\section{Diffusive ion loss: end plates versus side wall}

A plasma fills a closed cylinder of radius $R$ and length $L$. Its ions diffuse to the walls with a constant ambipolar diffusion coefficient $D_a$, and its density has the shape of the fundamental diffusion mode. The fraction of the ions that ends on the two end plates together is
\begin{equation}
f_{\mathrm{ends}}=\frac{(\pi/L)^2}{(\pi/L)^2+(\chi/R)^2},
\label{eq:result}
\end{equation}
where $\chi=$ 2.4048 is the first positive zero of the Bessel function $J_0$. The remaining fraction, $1-f_{\mathrm{ends}}$, reaches the side wall.

This page derives the formula twice. Route 1 adds up the ion flux over the walls. Route 2 follows single ions from birth to wall and asks which wall they meet first. The list of what each route assumes comes next, and then the numbers for a hydrogen cleaning chamber.

\subsection{Conventions and the fundamental mode}

The axis of the cylinder is the $z$ axis. The plates lie at $z=\pm L/2$ and the side wall at $r=R$. The plasma is quasineutral with one species of singly charged positive ions, so one density $n$ describes ions and electrons. The ion flux density is
\begin{equation}
\boldsymbol{\Gamma}=-D_a\nabla n .
\label{eq:fick}
\end{equation}
The walls absorb every ion that arrives, and the model sets $n=0$ there. Ionisation creates $\nu n$ ions per unit volume and time, with the same frequency $\nu$ everywhere. Ions are lost at the walls and not in the volume. In the steady state the divergence of the flux equals the source:
\begin{equation}
-D_a\nabla^2 n=\nu n .
\label{eq:balance}
\end{equation}

The fundamental mode is the solution of product form that is positive throughout the interior. Write it as $n=n_0X(r)Z(z)$ with $X(0)=Z(0)=1$, so that $n_0$ is the density at the centre. Dividing Eq.~\eqref{eq:balance} by $-D_a n$ gives
\begin{equation}
\frac{1}{rX}\frac{d}{dr}\!\left(r\frac{dX}{dr}\right)+\frac{1}{Z}\frac{d^2Z}{dz^2}=-\frac{\nu}{D_a}.
\label{eq:separate}
\end{equation}
The first term depends on $r$ alone and the second on $z$ alone. Their sum is constant, so each term is constant.

Take the axial term first and call its constant $c$, so that $Z''=cZ$. Multiply by $Z$ and integrate by parts between the plates. Since $Z$ vanishes at both ends,
\begin{equation}
-\int_{-L/2}^{L/2}(Z')^2\,dz=c\int_{-L/2}^{L/2}Z^2\,dz ,
\end{equation}
and $c$ is negative. The solutions are therefore sines and cosines. The one that vanishes at both plates, has no zero between them and equals 1 at the centre is $\cos(\pi z/L)$.

The same argument, with weight $r$ in the integrals, makes the radial constant negative. The radial equation is then Bessel's equation of order zero. Its solution that stays finite on the axis is $J_0$, and its first zero must lie at $r=R$. With the abbreviations $\alpha=\pi/L$ and $\kappa=\chi/R$, the mode is
\begin{equation}
n=n_0X(r)Z(z),\qquad X=J_0(\kappa r),\qquad Z=\cos(\alpha z),
\label{eq:mode}
\end{equation}
and the two factors obey
\begin{equation}
\frac{1}{r}\frac{d}{dr}\!\left(r\frac{dX}{dr}\right)=-\kappa^2X,\qquad
\frac{d^2Z}{dz^2}=-\alpha^2Z .
\label{eq:factors}
\end{equation}
Inserting both into Eq.~\eqref{eq:separate} fixes the ionisation frequency that sustains the steady state:
\begin{equation}
\nu=D_a(\alpha^2+\kappa^2).
\label{eq:nu}
\end{equation}

\subsection{Route 1: add up the flux over the walls}

\paragraph{Step 1: the end plates.} At the upper plate the outward normal points along $+z$. The outward flux density there is
\begin{equation}
\Gamma_z(r,L/2)=-D_an_0X(r)Z'(L/2)=D_an_0\alpha X(r),
\end{equation}
because $Z'(L/2)=-\alpha\sin(\pi/2)=-\alpha$. The lower plate receives the same outward flux density by symmetry. The number of ions that reach both plates per unit time is
\begin{equation}
I_{\mathrm{ends}}=2D_an_0\alpha\int_0^R X(r)\,2\pi r\,dr .
\label{eq:ends1}
\end{equation}
The radial equation in \eqref{eq:factors} supplies the integral. Multiply it by $r$ and integrate from the axis to the wall:
\begin{equation}
\int_0^R Xr\,dr=-\frac{R\,X'(R)}{\kappa^2}=\frac{R\,J_1(\chi)}{\kappa}.
\label{eq:radint}
\end{equation}
The last step uses $J_0'=-J_1$, which gives $X'(R)=-\kappa J_1(\chi)$. Hence
\begin{equation}
I_{\mathrm{ends}}=4\pi D_an_0RJ_1(\chi)\,\frac{\alpha}{\kappa}.
\label{eq:ends2}
\end{equation}

\paragraph{Step 2: the side wall.} Here the outward normal is radial, and the outward flux density is
\begin{equation}
\Gamma_r(R,z)=-D_an_0X'(R)Z(z)=D_an_0\kappa J_1(\chi)Z(z).
\end{equation}
A ring of height $dz$ has the area $2\pi R\,dz$. The axial integral is
\begin{equation}
\int_{-L/2}^{L/2}\cos(\alpha z)\,dz=\frac{2}{\alpha},
\end{equation}
so the side wall collects
\begin{equation}
I_{\mathrm{side}}=4\pi D_an_0RJ_1(\chi)\,\frac{\kappa}{\alpha}
\label{eq:side}
\end{equation}
ions per unit time.

\paragraph{Step 3: the ratio.} Dividing Eq.~\eqref{eq:ends2} by Eq.~\eqref{eq:side} removes the common factor and leaves
\begin{equation}
\frac{I_{\mathrm{ends}}}{I_{\mathrm{side}}}=\frac{\alpha^2}{\kappa^2}.
\label{eq:ratio}
\end{equation}
Therefore
\begin{equation}
f_{\mathrm{ends}}=\frac{I_{\mathrm{ends}}}{I_{\mathrm{ends}}+I_{\mathrm{side}}}=\frac{\alpha^2}{\alpha^2+\kappa^2},
\end{equation}
which is Eq.~\eqref{eq:result}.

\paragraph{Check by counting ions.} The total production in the volume is
\begin{equation}
\nu\int n\,dV=\nu n_0\cdot\frac{2\pi RJ_1(\chi)}{\kappa}\cdot\frac{2}{\alpha}
=4\pi D_an_0RJ_1(\chi)\,\frac{\alpha^2+\kappa^2}{\alpha\kappa}.
\end{equation}
The sum of Eqs.~\eqref{eq:ends2} and \eqref{eq:side} has the same value. Every ion produced is thus accounted for at one of the walls.

\subsection{Route 2: let two clocks race}

This route uses neither the wall integrals nor the value of $J_1(\chi)$. It treats the path of one ion as a random process and finds the probability that the path ends on a plate.

\paragraph{Step 1: the motion of a single ion.} An individual ion has its own diffusion coefficient $D_i$ and mobility $\mu_i$, and it drifts in the ambipolar electric field $\mathbf{E}$. Its random steps therefore belong to $D_i$, not to $D_a$. The field follows from the requirement that diffusion and drift together give the ambipolar flux:
\begin{equation}
-D_i\nabla n+\mu_in\mathbf{E}=-D_a\nabla n .
\end{equation}
The drift velocity $\mathbf{u}=\mu_i\mathbf{E}$ is thus
\begin{equation}
\mathbf{u}=-(D_a-D_i)\nabla\ln n .
\label{eq:drift}
\end{equation}
For the product density \eqref{eq:mode}, $\ln n=\ln n_0+\ln X(r)+\ln Z(z)$. The axial drift $u_z$ then depends on $z$ alone, and the radial drift $u_r$ on $r$ alone.

\paragraph{Step 2: where the ion starts.} Ions are born at the rate $\nu n$ per unit volume with uniform $\nu$. The birthplace of a randomly chosen ion has a probability density proportional to $n$, hence to $X(r)Z(z)$. This is a product, so the axial and the transverse starting positions are statistically independent.

\paragraph{Step 3: two independent clocks.} With constant, isotropic $D_i$, the random steps along $z$ are independent of those in the transverse plane. The drift does not couple the two motions either, by Step 1. The axial motion and the transverse motion are therefore independent random processes.

Let $T_z$ be the time after birth at which the axial motion first reaches $z=\pm L/2$. Let $T_r$ be the time at which the transverse motion first reaches $r=R$. Each motion is continued on paper until its own clock stops, even if the other has stopped before. The real ion ends at the earlier of the two times. It lands on a plate if $T_z<T_r$ and on the side wall if $T_r<T_z$.

\paragraph{Step 4: the law of the axial clock.} Let $q(z,t)$ be the probability density of the axial position for paths that have not yet reached a plate. It obeys
\begin{equation}
\frac{\partial q}{\partial t}=D_i\frac{\partial^2q}{\partial z^2}-\frac{\partial}{\partial z}(u_zq),\qquad q(\pm L/2,t)=0,
\label{eq:axialfp}
\end{equation}
and starts proportional to $Z(z)$. Try $q=C\,Z(z)\,S_z(t)$, where $C$ normalises the initial density and $S_z(0)=1$. Equation~\eqref{eq:drift} gives $u_zZ=-(D_a-D_i)Z'$. The right-hand side of Eq.~\eqref{eq:axialfp} becomes
\begin{equation}
C\,S_z\left[D_iZ''+(D_a-D_i)Z''\right]=C\,S_zD_aZ''=-D_a\alpha^2\,C\,S_zZ .
\end{equation}
The coefficient $D_i$ has dropped out. The shape $Z$ is kept at all times, and its amplitude obeys $dS_z/dt=-D_a\alpha^2S_z$. Integrating $q$ over $z$ gives the survival probability of the axial clock:
\begin{equation}
P(T_z>t)=S_z(t)=e^{-\lambda_zt},\qquad \lambda_z=D_a\alpha^2 .
\label{eq:lz}
\end{equation}

\paragraph{Step 5: the law of the radial clock.} Let $g(r,t)$ be the density of the transverse position per unit area, for paths that have not reached the side wall. It obeys
\begin{equation}
\frac{\partial g}{\partial t}=\frac{1}{r}\frac{\partial}{\partial r}\!\left[r\left(D_i\frac{\partial g}{\partial r}-u_rg\right)\right],\qquad g(R,t)=0,
\end{equation}
and starts proportional to $X(r)$. When $g$ is proportional to $X$, the inner bracket is proportional to $D_iX'+(D_a-D_i)X'=D_aX'$. The radial equation in \eqref{eq:factors} turns the right-hand side into $-D_a\kappa^2g$. Hence
\begin{equation}
P(T_r>t)=e^{-\lambda_rt},\qquad \lambda_r=D_a\kappa^2 .
\label{eq:lr}
\end{equation}

\paragraph{Step 6: who wins.} The axial clock stops between $t$ and $t+dt$ with probability $\lambda_ze^{-\lambda_zt}dt$. The ion then lands on a plate if the radial clock is still running, which has the independent probability $e^{-\lambda_rt}$. Summing over all times,
\begin{equation}
P(T_z<T_r)=\int_0^\infty\lambda_ze^{-\lambda_zt}e^{-\lambda_rt}\,dt=\frac{\lambda_z}{\lambda_z+\lambda_r}=\frac{\alpha^2}{\alpha^2+\kappa^2}.
\label{eq:race}
\end{equation}
This probability is the fraction of all ions that end on the plates, and Eq.~\eqref{eq:result} follows again.

\paragraph{What the race adds.} The ion survives until $t$ if both clocks are still running, with probability $e^{-(\lambda_z+\lambda_r)t}$. Its mean lifetime is therefore $1/(\lambda_z+\lambda_r)$, which equals $1/\nu$ by Eq.~\eqref{eq:nu}. The plates and the side wall receive their ions in the ratio $\lambda_z:\lambda_r$ at every age $t$. The age of an arriving ion thus carries no information about which of the two it has hit.

\subsection{What each route assumes}

\paragraph{Both routes.} They share four premises:
\begin{itemize}
\item The ion flux is $-D_a\nabla n$ with one constant $D_a$.
\item The density vanishes at the plates and at the side wall.
\item The density has the shape of the fundamental mode.
\item The plasma is quasineutral with a single species of positive ions.
\end{itemize}

\paragraph{Route 1.} Once the shape of the density is given, this route needs Eq.~\eqref{eq:fick} and nothing about the path of an individual ion. The amplitude $n_0$ cancels in Eq.~\eqref{eq:ratio}. The split therefore also holds at each instant of an afterglow, in which ionisation has stopped and the mode keeps its shape while $n_0$ decays.

The coefficient $D_a$ cancels because the same constant multiplies both wall fluxes. Suppose instead that the axial and radial coefficients are two different constants, $D_z$ and $D_r$. The factors $X$ and $Z$ keep their shapes, the plate flux carries $D_z$, and the side flux carries $D_r$. The same steps then give
\begin{equation}
f_{\mathrm{ends}}=\frac{D_z\alpha^2}{D_z\alpha^2+D_r\kappa^2}.
\end{equation}

\paragraph{Route 2.} This route needs more detail about the ions:
\begin{itemize}
\item Each ion moves by memoryless random steps with constant, isotropic $D_i$, plus a drift with constant mobility $\mu_i$.
\item $D_a\ge D_i>0$, so that the drift in Eq.~\eqref{eq:drift} is zero or points towards the walls.
\item Ions are born with a density proportional to $n$, which holds for a uniform ionisation frequency.
\item No ion is lost in the volume.
\end{itemize}
The last premise can be relaxed within the same argument. Let a volume process remove each ion with a constant probability $\beta$ per unit time. A third clock then runs beside the other two, and the fraction of all ions that reaches the plates becomes
\begin{equation}
\int_0^\infty\lambda_ze^{-(\lambda_z+\lambda_r+\beta)t}\,dt=\frac{\lambda_z}{\lambda_z+\lambda_r+\beta}.
\end{equation}
The side wall receives $\lambda_r/(\lambda_z+\lambda_r+\beta)$. Among the ions that reach any wall, the split is still Eq.~\eqref{eq:result}. The steady state now requires $\nu=\lambda_z+\lambda_r+\beta$.

\subsection{Numbers for the hydrogen cleaning chamber}

The chamber has the radius $R=$ 15 cm and the length $L=$ 15 cm. It is treated as a model hydrogen plasma that meets the premises above. Equation~\eqref{eq:result} gives
\begin{itemize}
\item a fraction 0.631 on the two plates together,
\item a fraction 0.315 on each plate,
\item a fraction 0.369 on the side wall.
\end{itemize}
These fractions depend on the ratio $L/R$ and not on $D_a$.

The rates do depend on $D_a$. With an assumed value of 2 m$^2$\,s$^{-1}$, the axial clock runs at $\lambda_z=$ 877 s$^{-1}$ and the radial clock at $\lambda_r=$ 514 s$^{-1}$. The mean ion lifetime in this model is 0.719 ms.

For $R=L$ the two plates have the total area $2\pi R^2$, and the side wall has the equal area $2\pi RL$. The plates nevertheless collect more than half of the ions. For any $L/R$, dividing each wall current by the area of its wall gives the ratio of the mean flux densities:
\begin{equation}
\frac{\overline{\Gamma}_{\mathrm{ends}}}{\overline{\Gamma}_{\mathrm{side}}}
=\frac{\alpha^2}{\kappa^2}\,\frac{2\pi RL}{2\pi R^2}
=\frac{\pi^2}{\chi^2}\,\frac{R}{L}.
\label{eq:meanflux}
\end{equation}
In the chamber this ratio is 1.71.

The table applies Eqs.~\eqref{eq:result} and \eqref{eq:meanflux} to four shapes.

\begin{center}
\begin{tabular}{cccc}
\hline
$L/R$ & on the plates & on the side wall & $\overline{\Gamma}_{\mathrm{ends}}/\overline{\Gamma}_{\mathrm{side}}$\\
\hline
$1/2$ & 0.872 & 0.128 & 3.41\\
$1$ & 0.631 & 0.369 & 1.71\\
$2$ & 0.299 & 0.701 & 0.853\\
$4$ & 0.0964 & 0.904 & 0.427\\
\hline
\end{tabular}
\end{center}

Plates and side wall share the ions equally when $\alpha=\kappa$, that is, when $L/R=\pi/\chi=$ 1.31. At the chamber's radius this length is 19.6 cm. A shorter cylinder sends more than half of its ions to the plates, and a longer one sends more than half to the side wall.

The plates' share of the ions falls steadily as the cylinder gets longer and passes one half at $L/R=$ 1.31. It lies above the plates' share of the wall area, $R/(R+L)$, in short cylinders and below it in long ones, and the two curves cross at $L/R=\pi^2/\chi^2=$ 1.71, where the mean flux densities in Eq.~\eqref{eq:meanflux} are equal. Both shares are plotted against $L/R$, the only parameter on which they depend.

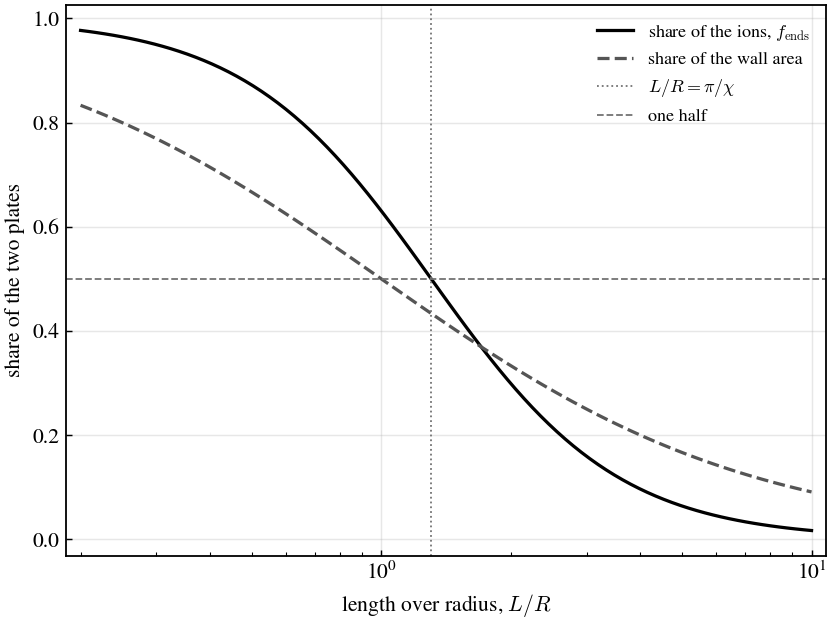

